# Angular ranges of the f orbitals with m = 1, 2 and 3

In the $f^3$ ground term of Nd³⁺, ${}^4I$, the component with all spins up and $M_L=6$ places one electron in each of the orbitals $m=1,2,3$. We compared their analytic angular densities to find which orbital contributes most in each direction. The outermost curve in Fig. 1 gives the answer at each polar angle.

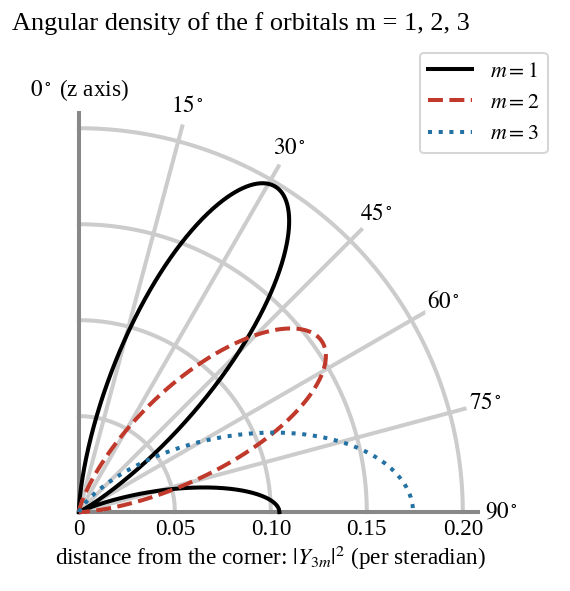

**Figure 1.** Angular densities $|Y_{3m}|^2$ of the complex f orbitals, plotted as distance from the corner against polar angle $\theta$. The densities do not depend on azimuth and are mirror-symmetric about the equatorial plane, $\theta=90^\circ$.

Each orbital leads in one range. The $m=1$ orbital dominates near the axis, up to its crossing with $m=2$ close to the 45° ray. The $m=2$ orbital then leads until the red and blue curves cross, where $\tan^2\theta=6$; beyond that, $m=3$ leads.

At the equator $m=2$ has a node, so the total density is the sum of the black and blue intercepts, about 0.28 per steradian. Three electrons spread evenly over the sphere would give $3/(4\pi)\approx0.24$. Averaged over each density, $\cos^2\theta$ is $7/15$, $1/3$ and $1/9$ for $m=1,2,3$. The mean of these, 0.30, is below the spherical value $1/3$, so this component is oblate, although its tallest lobe belongs to $m=1$.